# Why does one constant describe the hyperfine structure of $^{115}$In $5p_{1/2}$, and what sets the scales?

## Question

The hyperfine interaction is a sum over multipoles, and a nucleus with $I=9/2$ can carry moments up to rank 9. Yet for the $5p_{1/2}$ level of $^{115}$In, with $I=9/2$, I am told to write just $A\,\mathbf I\cdot\mathbf J$. Are the other terms small, or zero? Which dimensionless parameters control the problem, what happens when each is small or large, and can the nuclear quadrupole moment affect this level at all?

## Answer

The other terms are zero in first order, and the quadrupole moment returns in second order. The control parameters are the spins, the quadrupole-to-dipole ratio, the ratio of hyperfine to fine structure, and the applied field.

### 1. The general first-order energy

I use SI units, angular momenta in units of $\hbar$, and the convention

$$\langle Jm|T^{(k)}_q|Jm'\rangle=(-1)^{J-m}\begin{pmatrix}J&k&J\\-m&q&m'\end{pmatrix}\langle J\|T^{(k)}\|J\rangle .$$

Assume that the electrons stay outside the nucleus, that the nuclear Hamiltonian conserves parity and time reversal, and that other levels lie far away compared with the hyperfine energies.

For an electron at $\mathbf r$ and a proton at $\mathbf R$, with $R<r$,

$$\frac1{|\mathbf r-\mathbf R|}=\sum_k\frac{R^k}{r^{k+1}}\,C^{(k)}(\hat{\mathbf r})\cdot C^{(k)}(\hat{\mathbf R}),$$

where $C^{(k)}_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. The vector potential of the nuclear currents separates in the same way. The interaction is therefore a sum of scalar products of electronic tensors $T^{(k)}$ and nuclear tensors $M^{(k)}$:

$$H=\sum_k T^{(k)}\cdot M^{(k)}=\sum_{k,q}(-1)^qT^{(k)}_qM^{(k)}_{-q}.$$

It is diagonal in $\mathbf F=\mathbf I+\mathbf J$, and the theorem for scalar products of tensor operators gives

$$E_F=\sum_k(-1)^{I+J+F}\begin{Bmatrix}I&J&F\\J&I&k\end{Bmatrix}\langle J\|T^{(k)}\|J\rangle\langle I\|M^{(k)}\|I\rangle. \tag{1}$$

The 6j symbol requires the triangles $(I,I,k)$ and $(J,J,k)$, so $k\le\min(2I,2J)$.

Electric multipoles have parity $(-1)^k$ and magnetic ones $(-1)^{k+1}$. Static moments are thus electric for even $k$ and magnetic for odd $k$. Time reversal gives the same rule: it exchanges $|I,I\rangle$ and $|I,-I\rangle$, whose moments differ by the factor $(-1)^k$, while it preserves charges and reverses currents.

Drop the common shift $k=0$. There remain $\min(2I,2J)$ constants, one per rank, and the $\min(2I,2J)+1$ values of $F$ have just that many intervals. The orthogonality relation

$$\sum_F(2F+1)\begin{Bmatrix}I&J&F\\J&I&k\end{Bmatrix}\begin{Bmatrix}I&J&F\\J&I&k'\end{Bmatrix}=\frac{\delta_{kk'}}{2k+1}$$

makes the patterns of different ranks independent, so any set of intervals fixes the constants uniquely.

For $J=1/2$ the sum stops at $k=1$, whatever the size of the higher nuclear moments. With $I=9/2$,

$$E_5=\tfrac{9}{4}A,\qquad E_4=-\tfrac{11}{4}A,\qquad W\equiv E_5-E_4=\left(I+\tfrac12\right)A.$$

### 2. Small and large spins

Write (1) as $E_F=\sum_k c_kX_k(F)$, with $c_k=\langle JJ|T^{(k)}_0|JJ\rangle\langle II|M^{(k)}_0|II\rangle$. The energies $c_k$ carry the dimensions, and the pure numbers $X_k$ equal 1 at $F=I+J$. The dipole and quadrupole constants are defined by $c_1=AIJ$ and $c_2=B/4$. With $K=F(F+1)-I(I+1)-J(J+1)$, the 6j symbols give

$$X_1=\frac{K}{2IJ},\qquad X_2=\frac{\tfrac32K(K+1)-2I(I+1)J(J+1)}{I(2I-1)J(2J-1)}.$$

**Small spins.** Rank $k$ is absent until both spins reach $k/2$. This boundary is a sharp threshold.

**Large $I$ at fixed $J$.** Put $F=I+m$ with $|m|\le J$. Then

$$X_1=\frac mJ-\frac{J(J+1)-m(m+1)}{2IJ}.$$

The first term is the equally spaced ladder of an electronic moment in a fixed field along the nuclear axis. At $m=0$ the correction has magnitude $(J+1)/2I$, so the crossover is at $I\sim J$. For $J=1/2$,

$$W=2c_1\left(1+\frac1{2I}\right).$$

At fixed nuclear moment, $I=9/2$ gives an interval larger by $1/9$ than the limit $I\to\infty$. The correction equals the leading term at $I=1/2$.

**Both spins large.** Define $S=\sqrt{I(I+1)J(J+1)}$ and $\cos\theta=K/2S$. Substitution gives

$$X_1=\sqrt{\left(1+\tfrac1I\right)\left(1+\tfrac1J\right)}\,\cos\theta,$$

$$X_2=\frac{(I+1)(J+1)}{(I-\frac12)(J-\frac12)}\left[P_2(\cos\theta)+\frac{3\cos\theta}{4S}\right].$$

These tend to the Legendre polynomials $P_1$ and $P_2$ of the angle between the spins. The leading relative corrections are $\frac12(1/I+1/J)$ and $\frac32(1/I+1/J)$.

### 3. Dimensional analysis and a model

With a nuclear length $R$ and an electronic length $r$, the electric and magnetic energies scale as

$$c_k^{\rm el}\sim\frac{e^2}{4\pi\varepsilon_0r}\left(\frac Rr\right)^k,\qquad c_k^{\rm mag}\sim\frac{\mu_0\mu_B\mu_N}{4\pi r^3}\left(\frac Rr\right)^{k-1}.$$

Within each family, the next allowed rank costs $(R/r)^2$. Between the quadrupole and the dipole, however, $r$ cancels:

$$\frac{c_2^{\rm el}}{c_1^{\rm mag}}\sim\frac{4R^2}{\lambda_e\lambda_p},\qquad\lambda_e=\frac{\hbar}{m_ec},\quad\lambda_p=\frac{\hbar}{m_pc}.$$

The quadrupole moment is therefore to be compared with the area $\lambda_e\lambda_p$ = 8.12 × 10⁻²⁹ m², whatever the size of the atom.

To fix the coefficients, take a model with one nonrelativistic $p$ electron outside inert closed shells, and electron spin g-factor 2. Its nucleus has magnetic moment $g_I\mu_N\mathbf I$, quadrupole moment $Q=\langle II|\sum_p(3z_p^2-R_p^2)|II\rangle$ summed over protons, and no higher moments. The Hamiltonian is

$$H=\tfrac23\Delta\,(\mathbf l\cdot\mathbf s+1)+a\,\mathbf I\cdot\mathbf N+H_Q,\qquad \mathbf N=\mathbf l-\mathbf s+3(\mathbf s\cdot\hat{\mathbf r})\hat{\mathbf r},$$

where $\Delta$ is the height of $p_{3/2}$ above $p_{1/2}$. With $\rho=a_0^3\langle r^{-3}\rangle$, the Bohr radius $a_0$ and the Hartree energy $E_h$,

$$a=\frac{\mu_0}{4\pi}2\mu_Bg_I\mu_N\langle r^{-3}\rangle=\frac{\alpha^2E_h}{2}\frac{m_e}{m_p}g_I\rho,\qquad\Delta=\tfrac34\alpha^2E_hZ_i\rho .$$

The last relation defines the effective spin–orbit charge $Z_i$. In a Coulomb field of charge $Z$, $Z_i=Z$ and $\rho=Z^3/3n^3$, so $a\propto Z^3/n^3$ and $\Delta\propto Z^4/n^3$.

The orbital with $m_l=1$ has $\langle C^{(2)}_0\rangle=-1/5$. By the Wigner–Eckart theorem, this fixes both rank-2 operators within the $p$ shell:

$$\mathbf N=\mathbf l+\tfrac45\mathbf s-\tfrac35\left[(\mathbf l\cdot\mathbf s)\,\mathbf l+\mathbf l\,(\mathbf l\cdot\mathbf s)\right],$$

$$H_Q=B\,\frac{3Y^2+\frac32Y-2I(I+1)}{2I(2I-1)},\qquad Y=\mathbf I\cdot\mathbf l,\qquad B=\frac25\frac{e^2Q\langle r^{-3}\rangle}{4\pi\varepsilon_0}.$$

For $J=1/2$, the projection theorem replaces $(\mathbf l,\mathbf s,\mathbf l\cdot\mathbf s)$ by $(\frac43\mathbf J,-\frac13\mathbf J,-1)$. For $J=3/2$ it gives $(\frac23\mathbf J,\frac13\mathbf J,\frac12)$. The dipole constants of $p_{1/2}$ and $p_{3/2}$ are then

$$A=\tfrac83a,\qquad A'=\tfrac8{15}a.$$

The state $J=m_J=3/2$ has $m_l=1$, so $B$ is the quadrupole constant of $p_{3/2}$.

For numbers, I take $I=9/2$ and the **assumed** parameters $g_I$ = 1.2, $Q$ = 8.0 × 10⁻²⁹ m², $\rho$ = 7 and $Z_i$ = 40. All values below belong to this model of the indium $5p$ doublet.

| Quantity | Model value |
|---|---|
| $a/h$ | 801 MHz |
| $A/h$ | 2.14 GHz |
| $W/h$ | 10.7 GHz |
| $A'/h$ | 427 MHz |
| $B/h$ | 526 MHz |
| $\Delta/h$ | 73.6 THz |

### 4. Quadrupole against dipole

This competition takes place in $p_{3/2}$, and its parameter is

$$\eta=\frac B{A'}=\frac{3Q}{2g_I\lambda_e\lambda_p}.$$

From $X_1$ and $X_2$ with $I=9/2$ and $J=3/2$,

$$E_F-E_{F-1}=A'F\left[1+\frac{\eta\,(F^2-28)}{72}\right],\qquad 4\le F\le 6.$$

**Small $|\eta|$.** The intervals follow the Landé rule $4:5:6$, with relative corrections $-\eta/6$, $-\eta/24$ and $+\eta/9$.

**Large $|\eta|$.** They approach the ratio $-16:-5:16$, with relative corrections $-6/\eta$, $-24/\eta$ and $+9/\eta$.

**Crossovers.** The dipole ordering of the levels survives for $-9<\eta<6$. At $\eta=6$ the levels $F=3$ and $F=4$ cross, which requires $Q=4\lambda_e\lambda_p\,g_I$ = 3.90 × 10⁻²⁸ m².

The model has $\eta$ = 1.23. Its quadrupole constant thus exceeds $A'$, although the same interaction contributes nothing to $p_{1/2}$ in first order.

### 5. Hyperfine against fine structure

Equation (1) treats $J$ as a good quantum number. The parameter behind that premise is

$$\frac a\Delta=\frac{2g_I}{3Z_i}\frac{m_e}{m_p},$$

which is independent of $\rho$ and equals 1.09 × 10⁻⁵ in the model. The values $F=4$ and $F=5$ each occur in both fine-structure levels, so the problem at arbitrary $\Delta$ consists of two $2\times2$ blocks.

Between different $J$ the matrix elements of $\mathbf l+\mathbf s$ vanish, and the two values of $\mathbf l\cdot\mathbf s$ add to $-1/2$. Off the diagonal, therefore, $\mathbf N=(1-\frac45+\frac3{10})\,\mathbf l=\mathbf l/2$.

In each block $Y$ has two eigenvalues $y_1,y_2$, found by coupling $\mathbf I$ to $\mathbf l$. Its $J=1/2$ diagonal element is $y_0=\frac43\langle\mathbf I\cdot\mathbf J\rangle$. The trace and determinant then give its squared off-diagonal element as $(y_1-y_0)(y_0-y_2)$:

| $F$ | $y_1,\ y_2$ | $y_0$ | squared off-diagonal element |
|---|---|---|---|
| 5 | $9/2,\ -1$ | $3$ | $6$ |
| 4 | $-1,\ -11/2$ | $-11/3$ | $44/9$ |

Since $Y^2=(y_1+y_2)Y-y_1y_2$ within a block, $H_Q$ is linear in $Y$ there, with slope $B/6$ for $F=5$ and $-B/4$ for $F=4$. The couplings $V_F$ between the two levels obey

$$V_5^2=6\left(\frac a2+\frac B6\right)^2,\qquad V_4^2=\frac{44}9\left(\frac a2-\frac B4\right)^2.$$

The diagonal elements differ by $D_F=\Delta+d_F$, where the first-order energies give

$$d_5=-\tfrac{28}5a-\tfrac5{12}B,\qquad d_4=\tfrac{76}{15}a-\tfrac5{24}B.$$

With $E_F$ the first-order energy of $p_{1/2}$, the lower eigenvalue of each block is

$$\mathcal E_F=E_F+\frac{D_F}2-\sqrt{\frac{D_F^2}4+V_F^2}.$$

**Large $\Delta$.** Expanding the root gives $\mathcal E_F\simeq E_F-V_F^2/\Delta$, so

$$\mathcal E_5-\mathcal E_4=W-\frac{5\,(2a^2+16aB-B^2)}{36\,\Delta}+O(\Delta^{-2}).$$

This is how $Q$ reaches the $J=1/2$ level. In the model the correction is −14.6 kHz, or 1.37 × 10⁻⁶ of the interval in magnitude. With $Q=0$ it would be −2.42 kHz, and the dipole–quadrupole cross term is the largest of the three terms.

One interval determines one constant, so this correction appears as a change of −2.93 kHz in the value of $A/h$ inferred from the interval. In a Coulomb field it scales as $Z^2/n^3$.

**Crossover.** Lower $\Delta$ at fixed $a$ and $B$. The $F=5$ diagonal elements meet at $\Delta_*=-d_5$, where both eigenstates are equal mixtures of $J=1/2$ and $J=3/2$. The model has $\Delta_*/h$ = 4.71 GHz, and its $\Delta$ is 1.56 × 10⁴ times larger. Since its $d_4$ is positive, the $F=4$ block has no such point.

**Small $\Delta$.** Expanding about $\Delta=0$ gives

$$\mathcal E_F\simeq\mathcal E_F(0)+w_F\Delta,\qquad w_F=\frac12-\frac{d_F}{4\sqrt{V_F^2+d_F^2/4}}.$$

By the Hellmann–Feynman theorem, $w_F$ is the weight of $J=3/2$ in the lower state. The model gives $w_5$ = 0.946 and $w_4$ = 0.0213. The interval becomes 7.21 $a$ + 0.924 $\Delta$, in place of $W=\tfrac{40}{3}a$.

The exact interval is compared with its large-$\Delta$ expansion in the figure, which shows the fractional reduction $1-(\mathcal E_5-\mathcal E_4)/W$ against $\Delta/a$ at the model's fixed $B/a$ = 0.657, together with the exact result for $Q=0$. For $\Delta\gg\Delta_*$ the expansion holds, and the reduction falls as $1/\Delta$ and is 6.0 times larger with the model's quadrupole moment than without it. The expansion fails around $\Delta_*$ = 5.87 $a$, and at smaller $\Delta$ the exact reduction for the model's $Q$ levels off toward 0.46.

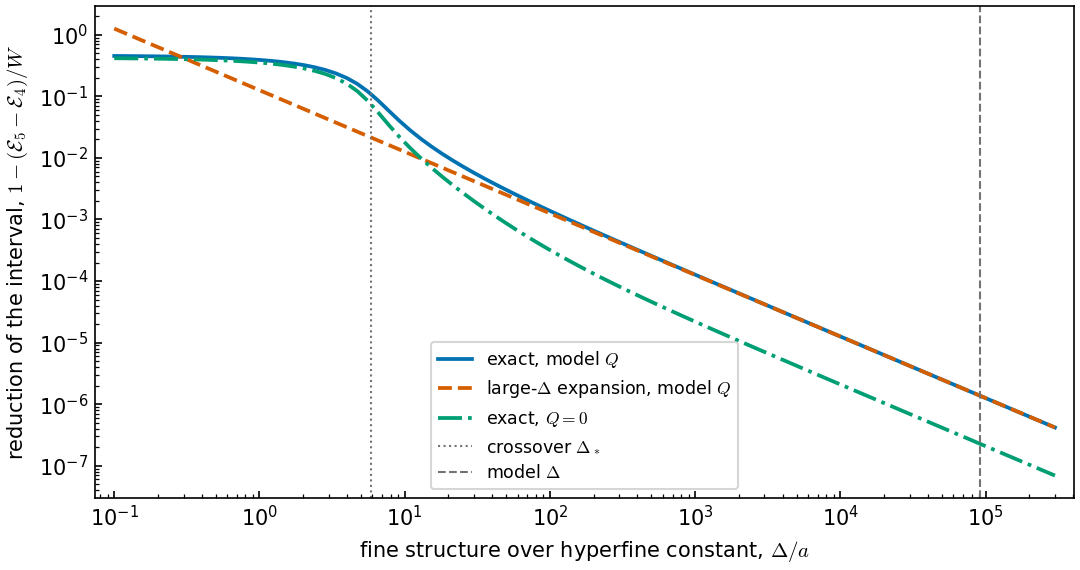

### 6. Applied field against hyperfine structure

Add $(g_J\mu_BJ_z-g_I\mu_NI_z)\mathcal B$ for a field $\mathcal B$ along $z$, with $g_J=\frac43-\frac23=\frac23$. Restrict the Hamiltonian to $J=1/2$, on the premise that $\mathcal B\ll\Delta/\mu_B$, which is 5260 T in the model. Define

$$x=\frac{(g_J\mu_B+g_I\mu_N)\mathcal B}{W},\qquad u=\frac{m_F}5.$$

The states $m_F=\pm5$ do not mix and shift linearly. For $|m_F|\le4$, the two states $m_J=\pm\frac12$ have diagonal elements $-W/20-g_I\mu_N\mathcal Bm_F\pm\frac W2(u+x)$ and coupling $\frac W2\sqrt{1-u^2}$. Diagonalising gives the Breit–Rabi formula

$$E_\pm=-\frac W{20}-g_I\mu_N\mathcal Bm_F\pm\frac W2\sqrt{1+2ux+x^2}.$$

**Small $x$.** The root is $1+ux+\frac12(1-u^2)x^2+\dots$, so $F$ labels the states and the linear Zeeman shift has a quadratic correction. The interval between the two $m_F=0$ states grows as $W(1+x^2/2)$, with a model coefficient of 4.08 GHz/T².

**Large $x$.** The root is $x+u+(1-u^2)/2x+\dots$. The first two terms give the separate Zeeman energies plus $A\,m_Im_J$, and the leading correction to $E_\pm$ is $\pm W(1-u^2)/4x$.

**Crossover.** The regimes meet at $x=1$, where $\mathcal B=W/(g_J\mu_B+g_I\mu_N)$. This field is proportional to $\rho$ and equals 1.14 T in the model.